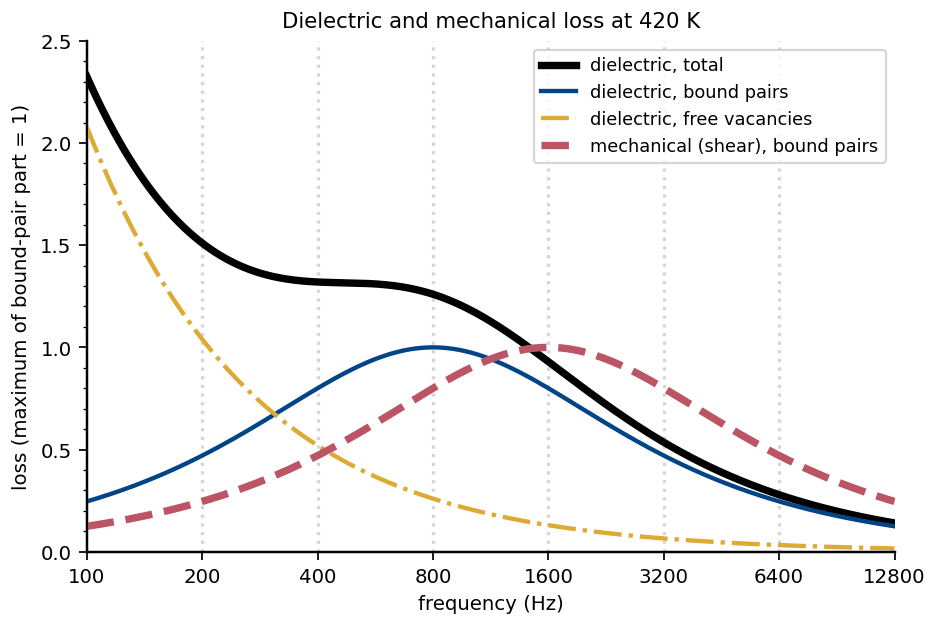

How strongly does a calcium dopant in ceria hold an oxygen vacancy? The curves are calculated for 0.1% of cations replaced, using rough input values, and two kinds of loss measurement together contain the answer.

Start with the mechanical curve (dashed), which has a clear maximum. The black dielectric curve has only a shoulder, because free vacancies conduct. But the same jumps drive both signals: a bound vacancy hopping along a cube edge around its dopant relaxes shear strain twice as fast as polarization. So the hidden dielectric maximum of the pairs lies one dotted line to the left of the dashed peak, at 800 Hz.

The black curve reads $1.26\pm0.02$ there and $1.51\pm0.02$ at 200 Hz. Between these frequencies the pair loss, with its single relaxation time, drops to 0.47 of its maximum, while conduction loss, inversely proportional to frequency, grows fourfold. Let $b$ be the conduction loss at 800 Hz divided by the pair maximum. The vertical scale cancels in the ratio of readings:

$$\frac{0.47+4b}{1+b}=\frac{1.51}{1.26}.$$

This gives $b=0.26\pm0.02$, allowing also for 5% in the peak position.

If free and bound vacancies hop at the same rate, $b=4f/(1-f)$, where $f$ is the fraction of vacancies that are free. Hence

$$f=\frac{b}{4+b}=0.061\pm0.004 .$$

Ideal mass action turns this fraction into a binding energy $B$. With dopant fraction $c=0.001$ and $kT=0.0362$ eV at 420 K,

$$B=kT\ln\frac{1-f}{4cf^2}=0.400\pm0.005\ \text{eV}.$$

The 4 counts sites: eight around each dopant, against two per cation in the crystal. The result recovers the 0.40 eV put into the model, so the route works on its own terms.

An 8% error in $b$ costs only about 1% in $B$, thanks to the logarithm. The equal-rate assumption costs more. If free vacancies actually hopped twice as fast as bound ones, the same readings would give $f\approx0.03$ and $B\approx0.45$ eV, a shift ten times the reading error. Mass action also leaves out the long-range attraction between the separated charges. In a real sample, an independent measurement of free-vacancy mobility would therefore improve $B$ more than a sharper loss spectrum.